\section*{Question}

I am working through an exercise on arsenic diffused into silicon at $900\,^\circ\mathrm{C}$. The readings below were made up for the exercise and rounded as data are. Three uniformly doped samples, equilibrated at this temperature, have total arsenic concentration $C_T$ and electrically active concentration $C$:

\begin{center}
\begin{tabular}{ccc}
sample & $C_T$ ($\mathrm{nm^{-3}}$) & $C$ ($\mathrm{nm^{-3}}$) \\
\hline
1 & 0.308 & 0.252 \\
2 & 0.433 & 0.298 \\
3 & 0.618 & 0.362
\end{tabular}
\end{center}

Here $1\,\mathrm{nm^{-3}}=10^{21}\,\mathrm{cm^{-3}}$. Two further diffused layers give the effective diffusivity, defined as the arsenic flux divided by minus the gradient of $C_T$, at a point of known active concentration:

\begin{center}
\begin{tabular}{ccc}
layer & $C$ ($\mathrm{nm^{-3}}$) & $D_{\mathrm{eff}}$ ($\mathrm{nm^2/s}$) \\
\hline
A & 0.160 & 0.31 \\
B & 0.300 & 0.26
\end{tabular}
\end{center}

All errors are independent and Gaussian, rounding included. The relative standard errors are 2\% for each $C_T$, 2\% for each $C$ and 8\% for each $D_{\mathrm{eff}}$.

The model says that $m$ active donors and $m$ electrons form an immobile neutral cluster, with $m$ a whole number from 1 to 4, and that the diffusivity of the free donors is proportional to $C$. Layer B has more active arsenic than layer A, yet its effective diffusivity is lower. Can I infer the model's parameters from these readings, find where $D_{\mathrm{eff}}$ peaks and how high it gets, and say how the errors carry through?

\section*{Answer}

\subsection*{The model and its peak}

I take the free donors to be singly charged and the layer to be uncompensated and strongly extrinsic, so that the electron concentration is $n=C$. I also take clustering to be in local equilibrium and to follow the ideal law of mass action. The cluster concentration is then $KC^m n^m=KC^{2m}$. Each cluster holds $m$ arsenic atoms, so
\begin{equation}
C_T=C+mKC^{2m}.
\label{total}
\end{equation}

Only the free donors move. Their flux is $J=-aC\,dC/dx$, where the constant $a$ includes any contribution of the built-in field. Since $dC/dx=(dC_T/dx)/(dC_T/dC)$,
\begin{equation}
D_{\mathrm{eff}}=\frac{aC}{dC_T/dC}=\frac{aC}{1+u},
\qquad u=2m^2KC^{2m-1}.
\label{deff}
\end{equation}

Because $C\,du/dC=(2m-1)u$, differentiation gives
\begin{equation}
\frac{dD_{\mathrm{eff}}}{dC}
=a\,\frac{1+u-(2m-1)u}{(1+u)^2}
=a\,\frac{1-(2m-2)u}{(1+u)^2}.
\end{equation}

For $m=1$ this is positive at every $C$, and there is no peak. For $m\ge2$ it changes sign once, from positive to negative, as $C$ grows. The maximum therefore lies at
\begin{equation}
2m^2KC_*^{2m-1}=\frac{1}{2m-2}.
\label{peak}
\end{equation}

At this point $mKC_*^{2m-1}=u/(2m)=1/[4m(m-1)]$, so the total concentration and the peak height are
\begin{equation}
C_{T*}=C_*\left[1+\frac{1}{4m(m-1)}\right],
\qquad
D_*=\frac{2m-2}{2m-1}\,aC_*.
\end{equation}

The total $C_T$ rises monotonically with $C$, so a plot of $D_{\mathrm{eff}}$ against $C_T$ has the same single maximum. What remains is to find $m$, $K$ and $a$.

\subsection*{Cluster size from the three equilibrated samples}

Solving \eqref{total} for the equilibrium constant gives, for sample $i$ and a trial value of $m$,
\begin{equation}
K_i=\frac{C_{T,i}-C_i}{m\,C_i^{2m}}.
\label{ki}
\end{equation}

With the right $m$, the three values must agree within their errors. To find those errors, take the logarithm and vary both readings to first order:
\begin{equation}
\delta\ln K_i=\frac{C_{T,i}}{C_{T,i}-C_i}\,\delta\ln C_{T,i}
-\left(\frac{C_i}{C_{T,i}-C_i}+2m\right)\delta\ln C_i .
\label{dk}
\end{equation}

The two readings are independent, so with relative standard errors $s_T$ and $s_C$ the variance of $\ln K_i$ is
\begin{equation}
s_i^2=\left(\frac{C_{T,i}}{C_{T,i}-C_i}\right)^2s_T^2
+\left(\frac{C_i}{C_{T,i}-C_i}+2m\right)^2s_C^2 .
\end{equation}

Both brackets fall as $C_{T,i}/C_i$ grows. At fixed relative errors, a more strongly clustered sample thus fixes $K$ more tightly. 

The common value $L$ of $\ln K$ that minimises $Q_m=\sum_i(\ln K_i-L)^2/s_i^2$ is the weighted mean
\begin{equation}
L=\frac{\sum_i \ln K_i/s_i^2}{\sum_i 1/s_i^2},
\qquad
s_L^2=\frac{1}{\sum_i1/s_i^2}.
\label{mean}
\end{equation}
The logarithms are taken of the numerical values in units based on nm. The weights are computed from the readings and therefore carry errors too. In $L$ a weight's error multiplies the difference $\ln K_i-L$, which for the right $m$ is itself of first order in the errors. The effect on $L$ is of second order and drops out of $s_L$.

Three Gaussian values with one fitted constant leave two degrees of freedom. For the right $m$, to first order in the errors, $Q_m$ is distributed as the sum of squares of two independent standard normal variables. The probability of a value at least as large as the one found is
\begin{equation}
P_m=\int_{\sqrt{Q_m}}^{\infty}r\,e^{-r^2/2}\,dr=e^{-Q_m/2}.
\end{equation}

The readings give

\begin{center}
\begin{tabular}{ccc}
$m$ & $Q_m$ & $P_m$ \\
\hline
1 & 18.1 & 0.00012 \\
2 & 0.907 & 0.63535 \\
3 & 7.57 & 0.02270 \\
4 & 19.8 & 0.00005
\end{tabular}
\end{center}

Of the four candidates, $m=2$ has the smallest misfit. The other three each have $P_m$ below 5\%, which I take as the threshold for rejection. I therefore adopt $m=2$, and the errors below are conditional on that choice.

\subsection*{Equilibrium constant and peak position}

For $m=2$, equation \eqref{ki} becomes $K_i=(C_{T,i}-C_i)/(2C_i^4)$. The samples give

\begin{center}
\begin{tabular}{ccc}
sample & $K_i$ ($\mathrm{nm^9}$) & relative standard error (\%) \\
\hline
1 & 6.94 & 20 \\
2 & 8.56 & 14 \\
3 & 7.45 & 12
\end{tabular}
\end{center}

Their weighted mean \eqref{mean} is
\begin{equation}
K=7.73\ \mathrm{nm^9},
\qquad s_L=8.3\,\%.
\end{equation}

The peak condition \eqref{peak} now reads $8KC_*^3=1/2$, so
\begin{equation}
C_*=\frac{1}{2^{4/3}K^{1/3}}=0.201\ \mathrm{nm^{-3}},
\qquad
C_{T*}=\frac98\,C_*=0.226\ \mathrm{nm^{-3}}.
\end{equation}

The cube root works in our favour: $\delta\ln C_*=-\tfrac13\,\delta\ln K$. The relative standard error of $C_*$, and equally of $C_{T*}$, is $s_L/3=2.8\,\%$.

\subsection*{Diffusion constant and peak height}

Layer A fixes $a$, and I hold layer B back as a test. With $u_A=8KC_A^3=0.253$, equation \eqref{deff} gives
\begin{equation}
a=\frac{D_A(1+u_A)}{C_A}=2.43\ \mathrm{nm^5/s}.
\end{equation}

Since $u_A$ is proportional to $KC_A^3$, the first-order variation is
\begin{equation}
\delta\ln a=\delta\ln D_A+\frac{2u_A-1}{1+u_A}\,\delta\ln C_A
+\frac{u_A}{1+u_A}\,\delta\ln K .
\end{equation}
The three terms come from separate readings. Added in quadrature, they give $a$ a relative standard error of 8.2\%.

The peak height for $m=2$ is
\begin{equation}
D_*=\frac23\,aC_*=\frac{D_A(1+u_A)}{3\cdot2^{1/3}K^{1/3}C_A}
=0.325\ \mathrm{nm^2/s}.
\end{equation}

Here $a$ and $C_*$ must not be treated as independent, because both contain $K$. Adding $\delta\ln C_*=-\tfrac13\delta\ln K$ to $\delta\ln a$ before squaring gives
\begin{equation}
\delta\ln D_*=\delta\ln D_A
+\frac{2u_A-1}{1+u_A}\left(\delta\ln C_A+\frac13\,\delta\ln K\right).
\label{dpeak}
\end{equation}

The relative standard error of $D_*$ is therefore
\begin{equation}
s_*=\left[s_D^2+\left(\frac{2u_A-1}{1+u_A}\right)^2
\left(s_C^2+\frac{s_L^2}{9}\right)\right]^{1/2}
=8.1\,\%.
\end{equation}
The diffusivity reading contributes more to this variance than $C_A$ and $K$ together.

Equation \eqref{dpeak} also says where a diffusivity reading is best placed. At $u_A=1/2$, which is the peak itself, the prefactor of the bracket vanishes. Errors in the active concentration and in $K$ then drop out of the peak height to first order, and the error of the diffusivity reading alone remains.

\subsection*{Does layer B fit?}

The inferred peak lies between the active concentrations of layers A and B. Layer A is on the rising side and layer B on the falling side, where more active arsenic means a lower effective diffusivity. With $u_B=8KC_B^3=1.67$, the predicted value is
\begin{equation}
D_B^{\mathrm{pred}}=\frac{aC_B}{1+u_B}
=D_A\,\frac{C_B(1+u_A)}{C_A(1+u_B)}
=0.273\ \mathrm{nm^2/s}.
\end{equation}

To judge the agreement, use $\rho=\ln(D_B/D_B^{\mathrm{pred}})$. Its variation contains every reading involved:
\begin{equation}
\begin{aligned}
\delta\rho={}&\delta\ln D_B-\delta\ln D_A
-\frac{2u_A-1}{1+u_A}\,\delta\ln C_A\\
&-\frac{1-2u_B}{1+u_B}\,\delta\ln C_B
-\frac{u_A-u_B}{(1+u_A)(1+u_B)}\,\delta\ln K .
\end{aligned}
\end{equation}

Quadrature gives a standard error of 0.120, while the readings give $\rho=-0.0483$. The difference is smaller than one standard error, so layer B agrees with the parameters inferred without it. Within the model, its lower diffusivity follows from clustering: past the peak, $dC_T/dC$ grows faster in relative terms than the free-donor diffusivity $aC$.

The measured effective diffusivities of layers A and B are set against the model curve for $m=2$, with $K=7.73\ \mathrm{nm^9}$ and $a=2.43\ \mathrm{nm^5/s}$ held fixed. The curve passes through layer A by construction, peaks at $C_*$ and then falls, running slightly above the reading of layer B.

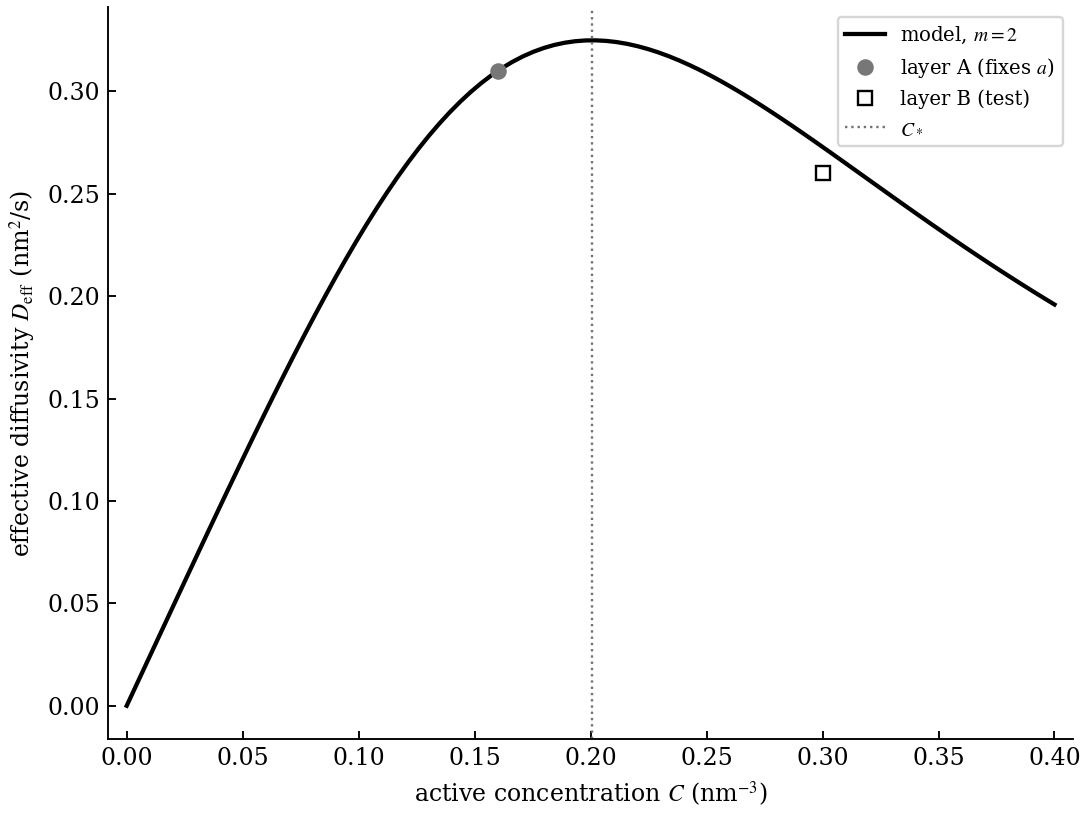

